\section*{Lifetime of a single-error-correcting memory with and without scrubbing}

\textbf{Problem.} A memory holds $W$ words of $n\ge 2$ bits, each word protected by a code that corrects one wrong bit. Random upsets strike each bit at rate $s$. Find (a) the mean time to the first double error when nothing repairs the stored bits, and (b) the failure rate when the memory is scrubbed at intervals $T$. Evaluate both for a 1~MB SRAM cache with 39-bit words at sea level.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The upsets of each cell form a Poisson process of constant rate $s$. The processes of different cells are independent, and each upset inverts one stored bit.
\item A wrong bit persists until a further upset inverts it again or a scrub restores it. No other write takes place, and a read does not change the stored word.
\item At $t=0$ all bits are right.
\item The memory fails at the first instant at which some word contains two wrong bits.
\item In part (b) all words are read, corrected and written back at $T,2T,3T,\dots$, in a time taken as zero.
\end{enumerate}

\subsection*{Step 1: survival of one word}

Let $p_0(t)$ and $p_1(t)$ be the probabilities that a word has not failed by time $t$ and contains zero or one wrong bit. From zero wrong bits, any of $n$ cells can be upset, at total rate $ns$. From one wrong bit, an upset of the same cell restores the word at rate $s$, and an upset of one of the other $n-1$ cells makes it fail at rate $(n-1)s$. The total rate out of this state is again $ns$. Hence
\begin{equation}
\dot p_0=-ns\,p_0+s\,p_1,\qquad
\dot p_1=ns\,p_0-ns\,p_1,\qquad p_0(0)=1,\; p_1(0)=0 .
\label{eq:rate}
\end{equation}
Put $p_0=e^{-nst}f$ and $p_1=e^{-nst}g$. The terms $-ns\,p_0$ and $-ns\,p_1$ cancel, which leaves $\dot f=sg$ and $\dot g=nsf$. Therefore $\ddot f=ns^2f$ with $f(0)=1$ and $\dot f(0)=0$, so that $f=\cosh(\sqrt n\,st)$ and $g=\dot f/s=\sqrt n\,\sinh(\sqrt n\,st)$. The survival probability $r=p_0+p_1$ of the word is
\begin{equation}
r(t)=e^{-nst}\left[\cosh(\sqrt n\,st)+\sqrt n\,\sinh(\sqrt n\,st)\right].
\label{eq:r}
\end{equation}
Adding the two equations in \eqref{eq:rate} gives
\begin{equation}
\dot r=-(n-1)s\,p_1 .
\label{eq:rdot}
\end{equation}

\subsection*{Step 2: two bounds on the word's failure}

Define $H(t)=-\ln r(t)$, so that $H(0)=0$. By \eqref{eq:rdot},
\begin{equation}
\dot H=(n-1)s\,\frac{p_1}{p_0+p_1}=(n-1)s\,\frac{v}{1+v},
\qquad v=\sqrt n\,\tanh(\sqrt n\,st).
\label{eq:h}
\end{equation}
Since $v$ increases with $t$ and $v/(1+v)$ increases with $v$, $\dot H$ increases and $H$ is convex.

\emph{Upper bound.} From $v/(1+v)\le v$ and $\tanh y\le y$ for $y\ge0$ follows $\dot H\le n(n-1)s^2t$. Integration from zero gives $H(t)\le n(n-1)s^2t^2/2$.

\emph{Lower bound.} From $\sinh y\ge y$ follows $p_1(t')\ge ns\,t'e^{-nst'}$. For $0\le t'\le t$ the exponential is at least $e^{-nst}$. With $-\ln r\ge 1-r$ and \eqref{eq:rdot},
\begin{equation}
H(t)\ge 1-r(t)=(n-1)s\int_0^t p_1(t')\,dt'
\ge \frac{n(n-1)s^2t^2}{2}\,e^{-nst}.
\label{eq:low}
\end{equation}
The leading term counts pairs: there are $n(n-1)/2$ pairs of cells in a word, and each contributes $(st)^2$.

\subsection*{Step 3: survival of the memory}

The words are independent, so the memory survives to $t$ without scrubbing with probability $R(t)=r(t)^W=e^{-WH(t)}$. Define
\begin{equation}
b=\frac{W\,n(n-1)\,s^2}{2}.
\label{eq:b}
\end{equation}
The two bounds of Step 2 then read
\begin{equation}
b\,t^2e^{-nst}\;\le\; WH(t)\;\le\; b\,t^2 .
\label{eq:sandwich}
\end{equation}

\subsection*{Step 4: (a) mean time without scrubbing}

For a non-negative failure time the mean is the integral of the survival probability. With $t=\tau/\sqrt b$,
\begin{equation}
M=\int_0^\infty R(t)\,dt
=\frac1{\sqrt b}\int_0^\infty e^{-WH(\tau/\sqrt b)}\,d\tau .
\label{eq:M}
\end{equation}
Now let $W$ grow at fixed $n$ and $s$. At $t=\tau/\sqrt b$ the exponent in \eqref{eq:sandwich} is
\begin{equation}
nst=\tau\sqrt{\frac{2n}{W(n-1)}}\le\frac{2\tau}{\sqrt W},
\end{equation}
because $n/(n-1)\le2$. It tends to zero, so by \eqref{eq:sandwich} the integrand in \eqref{eq:M} tends to $e^{-\tau^2}$ for each $\tau$.

The limit may be taken under the integral if one integrable function bounds the integrand for all large $W$. For $\tau\ge1$, convexity and $H(0)=0$ give $WH(\tau/\sqrt b)\ge\tau\,WH(1/\sqrt b)$. For $W\ge16$, \eqref{eq:sandwich} gives $WH(1/\sqrt b)\ge e^{-1/2}>1/2$. The integrand is thus at most $e^{-\tau/2}$ for $\tau\ge1$, and at most 1 for $\tau<1$. Dominated convergence applies, and the integral tends to $\int_0^\infty e^{-\tau^2}d\tau=\sqrt\pi/2$. For large $W$ the mean time is therefore
\begin{equation}
M\simeq M_0=\frac12\sqrt{\frac{\pi}{b}}
=\frac1s\sqrt{\frac{\pi}{2W\,n(n-1)}} .
\label{eq:M0}
\end{equation}
The upper bound in \eqref{eq:sandwich} also gives $R(t)\ge e^{-bt^2}$, hence $M\ge M_0$ for every $W$. Writing $n(n-1)=n^2(1-1/n)$ turns \eqref{eq:M0} into
\begin{equation}
M_0=\frac{1}{ns}\sqrt{\frac{\pi}{2W}}\,\sqrt{\frac{n}{n-1}}
\simeq\frac{1}{ns}\sqrt{\frac{\pi}{2W}}\qquad(n\gg1).
\label{eq:short}
\end{equation}

\subsection*{Step 5: (b) failure rate with scrubbing}

If the memory has survived to a scrub, each word contains at most one wrong bit, and the scrub restores it. Poisson processes have no memory, so each interval then begins under the same conditions as the first. Survival to $kT+t'$, with $0\le t'<T$, has probability $R(T)^kR(t')$. The mean time to failure is
\begin{equation}
M_T=\sum_{k=0}^{\infty}R(T)^k\int_0^T R(t')\,dt'
=\frac{\int_0^T R(t')\,dt'}{1-R(T)},
\label{eq:MT}
\end{equation}
by the geometric series, since $R(T)<1$. Define the failure rate as $\lambda=1/M_T$.

\emph{Upper bound.} From $R(t')\ge e^{-bt'^2}\ge1-bt'^2$ follow $1-R(T)\le bT^2$ and $\int_0^TR\,dt'\ge T(1-bT^2/3)$.

\emph{Lower bound.} Set $z=bT^2e^{-nsT}$. By \eqref{eq:sandwich}, $1-R(T)\ge1-e^{-z}\ge z(1-z/2)$. Here $z\le bT^2$, and $\int_0^TR\,dt'\le T$.

For $bT^2\le1$ these combine to
\begin{equation}
bT\,e^{-nsT}\left(1-\frac{bT^2}{2}\right)\;\le\;\lambda\;\le\;\frac{bT}{1-bT^2/3}.
\label{eq:lambound}
\end{equation}
Both sides approach $bT$ when $nsT\ll1$ and $bT^2\ll1$. Under these conditions
\begin{equation}
\lambda\simeq bT=\frac{W\,n(n-1)\,s^2\,T}{2}.
\label{eq:lam}
\end{equation}
The relative deviation follows from \eqref{eq:lambound}. The lower side is at least $bT(1-nsT-bT^2/2)$, because $e^{-y}\ge1-y$. The upper side is at most $bT(1+bT^2/2)$, because $(1-y/3)(1+y/2)=1+y(1-y)/6\ge1$ for $0\le y\le1$. Hence
\begin{equation}
\left|\frac{\lambda}{bT}-1\right|\le nsT+\frac{bT^2}{2}\qquad(bT^2\le1).
\label{eq:dev}
\end{equation}
Eliminating $b$ between \eqref{eq:M0} and \eqref{eq:lam} gives the gain from scrubbing,
\begin{equation}
\frac{M_T}{M_0}\simeq\frac{1}{bT\,M_0}=\frac{4M_0}{\pi T}.
\label{eq:gain}
\end{equation}

\subsection*{Step 6: numerical illustration}

Take 1~MB as $2^{20}$ bytes of data. Each word of 39 bits carries 32 data bits and 7 check bits, so the cache has $W=2^{18}$ words, that is 262144. The upset rate per bit at sea level is an assumed parameter of the model, 3 × 10⁻¹⁶ per second. A year is counted as 365.25 days.

\emph{Without scrubbing.} Equation \eqref{eq:M0} gives a mean time to the first double error of 6716 years. The shorter form at the end of \eqref{eq:short} gives 6630 years, smaller by the factor $\sqrt{(n-1)/n}$. Numerical integration of \eqref{eq:M} with the full expression \eqref{eq:r} gives 6724 years, which lies above $M_0$ as the bound $M\ge M_0$ requires.

\emph{With one scrub a day.} Equation \eqref{eq:lam} gives a failure rate of 4.77 × 10⁻¹¹ per year, so the mean time to failure is 2.10 × 10¹⁰ years. By \eqref{eq:dev} the relative deviation of the rate from \eqref{eq:lam} is at most 1.0 × 10⁻⁹. The gain \eqref{eq:gain} is a factor of 3.12 × 10⁶.

These lifetimes belong to the model with the assumed upset rate. At fixed $W$, $n$ and $T$, doubling $s$ halves $M_0$ and multiplies the scrubbed failure rate \eqref{eq:lam} by four.

How short must the scrub interval be for scrubbing to prolong the life of the memory? The figure shows the mean time to failure \eqref{eq:MT} against $T$ for the same cache, with $W=2^{18}$, $n=$ 39 and $s=$ 3 × 10⁻¹⁶ per second, together with the approximation $1/(bT)$ and the unscrubbed value $M_0$. For $T$ well below $M_0$ the full result follows $1/(bT)$, whereas for $T$ well above $M_0$ it levels off close to $M_0$ and scrubbing gains almost nothing.

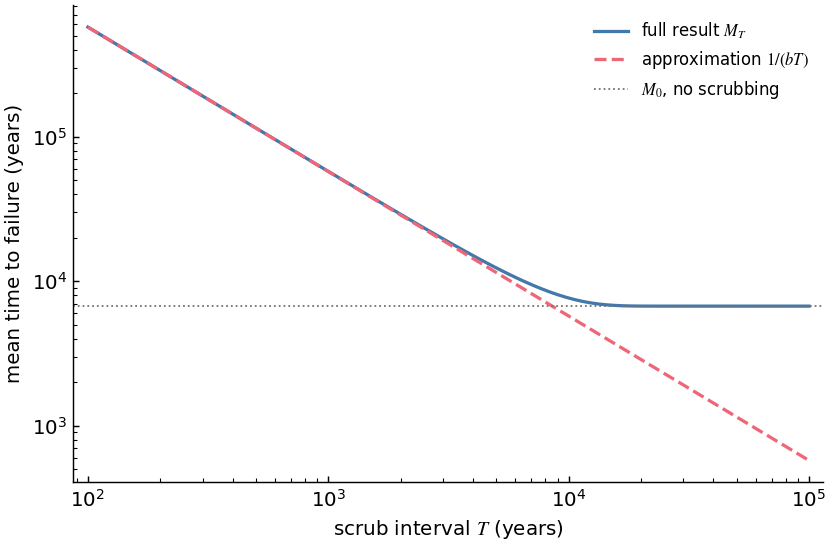

